Bond-breaking kinetics for a logistic spread of barriers

A bond with barrier E breaks at a rate that depends exponentially on E. When the bonds of an interface have different barriers, the broken fraction is an average over many exponential decays. For a logistic spread of barriers this average has a simple closed approximation, derived here together with a bound on its error. At each "Predict", cover the lines below it and write down your own answer first.

PREMISES AND CONVENTIONS

1. All bonds are intact at t = 0. The temperature T is constant, and k is the Boltzmann constant.
2. Each bond breaks independently and irreversibly, by a first-order process with rate r(E) = ν exp(−E/kT). The attempt frequency ν is the same for all bonds.
3. The barrier of a given bond does not change with time. Over the population, the barriers have the logistic density

g(E) = (1/s) exp[−(E − Em)/s] / {1 + exp[−(E − Em)/s]}².

Here Em is the centre and s is the scale parameter, called the width below. The standard deviation of this density is πs/√3. The density extends over all real E; the weight it puts at negative barriers is evaluated in the illustration.

Integrating g from −∞ to E gives the fraction of bonds with barriers below E:

G(E) = 1 / {1 + exp[(Em − E)/s]}. (1)

Differentiating (1) returns g, and G runs from 0 at E → −∞ to 1 at E → +∞.

Two abbreviations will be used:

α = kT/s and τ = ν⁻¹ exp(Em/kT).

The number α compares the thermal energy with the width of the spread. The time τ is the reciprocal breaking rate of a bond at the centre of the density.

STEP 1. ONE BARRIER, THEN ALL BARRIERS

Let p(t) be the probability that a bond with barrier E is still intact. First-order breaking means dp/dt = −r(E) p, with p(0) = 1. The solution is p = exp[−r(E) t], so the probability that the bond has broken is

B(E,t) = 1 − exp[−νt exp(−E/kT)]. (2)

Predict: how do you obtain the broken fraction of the whole population?

Weight each barrier by its share of the bonds and add:

F(t) = ∫ g(E) B(E,t) dE, from E = −∞ to +∞. (3)

This integral follows from the premises without approximation.

STEP 2. FIND THE MOVING FRONT

Define an energy that grows with the logarithm of time:

E*(t) = kT ln(νt). (4)

Since νt = exp(E*/kT), the intact probability becomes

1 − B = exp{−exp[(E* − E)/kT]}.

Predict: which bonds are mostly broken at time t, and which are mostly intact?

At E = E* the intact probability is 1/e. At 3kT above E* it is 0.951, and at 3kT below E* it is 1.89 × 10⁻⁹. Bonds well below E* are therefore mostly broken, and bonds well above it are mostly intact. The change takes place over a few kT, and this front moves upward in energy as ln t.

Compare this with the barrier density. Its logarithmic slope is

d ln g/dE = −(1/s) tanh[(E − Em)/(2s)],

whose magnitude is below 1/s. Over an energy kT, g therefore changes by a factor between exp(−α) and exp(α). When s is well above kT, g is nearly constant across that interval.

Predict: what estimate of F follows if the front is replaced by a sharp step at E*?

Every bond below E* counts as broken and every bond above it as intact. The estimate is the cumulative fraction at the front, F₀(t) = G(E*).

STEP 3. TURN THE FRONT INTO A FUNCTION OF TIME

From the definition of τ, Em = kT ln(ντ). Subtracting (4) gives

Em − E* = −kT ln(t/τ).

Divide by s and exponentiate:

exp[(Em − E*)/s] = (t/τ)^(−α).

Inserting this into (1) gives the closed form:

F₀(t) = 1 / [1 + (t/τ)^(−kT/s)]. (5)

So far (5) rests on replacing a smooth front by a step. The next two steps determine what that replacement costs.

STEP 4. REWRITE THE FULL INTEGRAL

Predict: F contains the density g, whereas F₀ contains the cumulative fraction G. Which operation brings G into the full integral?

Integrate (3) by parts, using g = dG/dE:

F = [G B] − ∫ G (∂B/∂E) dE.

The boundary term vanishes at both ends. At E → −∞, G → 0 while B → 1; at E → +∞, G → 1 while B → 0.

Now introduce the dimensionless variable

u = exp[(E* − E)/kT], so that E = E* − kT ln u.

Then B = 1 − exp(−u) and dB = exp(−u) du. As E runs from −∞ to +∞, u runs from ∞ to 0. Reversing the limits absorbs the minus sign:

F = ∫ exp(−u) G(E* − kT ln u) du, from u = 0 to ∞.

The exponent inside G is

(Em − E)/s = (Em − E*)/s + α ln u.

With y = (t/τ)^(−α), the exponential of this exponent is y u^α. Hence

F(t) = ∫ exp(−u) / (1 + y u^α) du, from u = 0 to ∞. (6)

This is the full broken fraction under the stated premises. Since ∫ exp(−u) du = 1 over the same range, replacing u^α by 1 turns (6) into F₀ = 1/(1 + y), which is (5).

STEP 5. BOUND THE ERROR AT EVERY TIME

For each fixed u > 0, u^α → 1 as α → 0. That alone does not settle the matter, because y also depends on α and can be large at early times. A bound that holds for every y is needed.

Divide (6) by F₀:

F/F₀ = ∫ exp(−u) q(u) du, with q(u) = (1 + y)/(1 + y u^α).

Predict: is q above or below 1 when u is less than 1?

For 0 < u < 1 the denominator is smaller than the numerator, so q > 1. Also q < u^(−α), because multiplying out this inequality leaves u^α < 1. For u > 1 both inequalities reverse. In summary:

1 < q < u^(−α) for 0 < u < 1,
u^(−α) < q < 1 for u > 1.

Upper bound. In F/F₀ − 1 = ∫ exp(−u)(q − 1) du, drop the negative contribution from u > 1. On 0 < u < 1 use exp(−u) ≤ 1 and q < u^(−α). For α < 1,

F/F₀ − 1 ≤ ∫ [u^(−α) − 1] du, from 0 to 1, which equals 1/(1 − α) − 1 = α/(1 − α).

Lower bound. Drop the positive contribution from u < 1. For u > 1,

1 − q < 1 − u^(−α) = 1 − exp(−α ln u) ≤ α ln u ≤ α(u − 1).

The last two inequalities use 1 − exp(−z) ≤ z and ln u ≤ u − 1. Therefore

1 − F/F₀ ≤ α ∫ exp(−u)(u − 1) du, from 1 to ∞, which equals α/e.

Together, for 0 < α < 1 and every t > 0,

1 − α/e ≤ F/F₀ ≤ 1/(1 − α). (7)

Both sides tend to 1 as α → 0, and neither contains t. This proves that F₀ approaches F in relative terms, uniformly in time, when s becomes large compared with kT.

STEP 6. READ THE TIME DEPENDENCE

Write x = t/τ. Then F₀ = x^α/(1 + x^α).

Predict: what are the early form and the late form?

Early, when x^α ≪ 1, F₀ ≈ x^α. This is a power law in time with exponent kT/s. The condition concerns x^α and not x alone: it requires the front E* to lie several widths s below Em. With a small α, x can be small while x^α is still comparable with 1.

Late, when x^α ≫ 1, F₀ ≈ 1 − x^(−α). The broken fraction saturates at 1.

The passage between the two limits is visible in the slope on logarithmic axes. Differentiating ln F₀ = α ln x − ln(1 + x^α) gives

d ln F₀/d ln t = α(1 − F₀). (8)

The slope starts at α, equals α/2 at t = τ, where F₀ = 1/2, and tends to zero.

Predict: does the early exponent survive in the full integral, or does it belong to the sharp-step estimate?

Multiply numerator and denominator of (6) by x^α:

F/x^α = ∫ exp(−u)/(x^α + u^α) du.

As x → 0 the integrand rises monotonically to exp(−u) u^(−α). By the monotone convergence theorem the integral tends to Γ(1 − α), which is finite for α < 1. Thus

F ≈ Γ(1 − α) (t/τ)^α as t → 0.

The exponent kT/s survives, and the smooth front changes the prefactor from 1 to Γ(1 − α). At late times the intact fraction follows from (6) in the same way:

1 − F = y ∫ exp(−u) u^α/(1 + y u^α) du ≈ Γ(1 + α) (t/τ)^(−α) as t → ∞.

STEP 7. INVERT FOR A LIFETIME

Let failure be defined by a broken fraction f.

Predict: solve (5) for the time at which F₀ = f.

Rearranging gives (t/τ)^α = f/(1 − f), so

t_f = τ [f/(1 − f)]^(s/kT) = ν⁻¹ exp(E_f/kT), (9)

with E_f = Em + s ln[f/(1 − f)].

By (1), E_f is the barrier below which a fraction f of the bonds lies. If ν, Em and s do not depend on temperature, a plot of ln t_f against 1/kT is a straight line of slope E_f. For f < 1/2 this apparent activation energy is smaller than Em.

NUMERICAL ILLUSTRATION

Consider a model population of Ge–H bonds at a germanium/GeO₂ interface held at 100 °C, which is 373.15 K. The three bond parameters are assumed: ν = 10¹³ s⁻¹, Em = 1.6 eV and s = 0.15 eV. The results below belong to this model.

The thermal energy is kT = 0.0322 eV, so

α = kT/s = 0.214,
τ = ν⁻¹ exp(Em/kT) = 4.07 × 10⁸ s.

Predict: with this α, how far can F and F₀ differ?

Equation (7) confines F/F₀ to the interval from 0.921 to 1.27 at every time. The table compares the closed form (5) with numerical integration of (6).

t in s | F₀ from (5) | F from (6) | F/F₀
1000 | 0.0590 | 0.0685 | 1.16
10⁵ | 0.144 | 0.163 | 1.13
10⁷ | 0.311 | 0.341 | 1.09
10⁹ | 0.548 | 0.577 | 1.05

All four ratios lie inside the interval. By (8), the logarithmic slope of F₀ falls from 0.202 in the first row to 0.0969 in the last, which shows the bend from power law towards saturation.

How closely does the closed form follow the full integral as the power law bends towards saturation? The figure shows F from (6), F₀ from (5) and the early form Γ(1 − α)(t/τ)^α against time, with the temperature held at 100 °C, ν = 10¹³ s⁻¹, Em = 1.6 eV and s = 0.15 eV. F₀ stays slightly below F, the gap narrows in relative terms at late times, and both curves have bent well away from the early power law by t = τ.

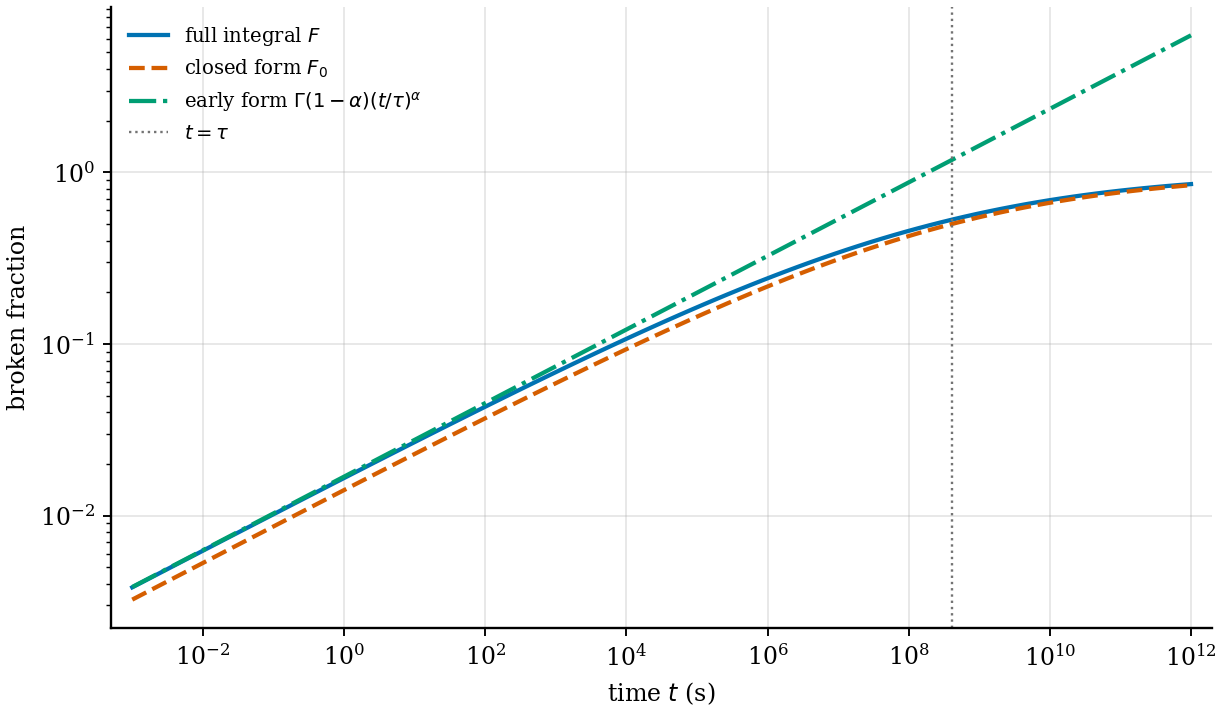

The assumed density places a weight w = G(0) = 2.33 × 10⁻⁵ at negative barriers. Removing that part and renormalising the rest changes F by w(F − b)/(1 − w), where b is the mean broken probability of the removed bonds. Since F and b both lie between 0 and 1, the change is at most w/(1 − w) = 2.33 × 10⁻⁵, which is smaller than every broken fraction in the table.

For a failure level f = 0.1, equation (9) gives E_f = 1.27 eV and t_f = 1.44 × 10⁴ s. At that time the full integral (6) gives a broken fraction of 0.115. The sharp-step formula therefore predicts a later failure than the full model does for these parameters.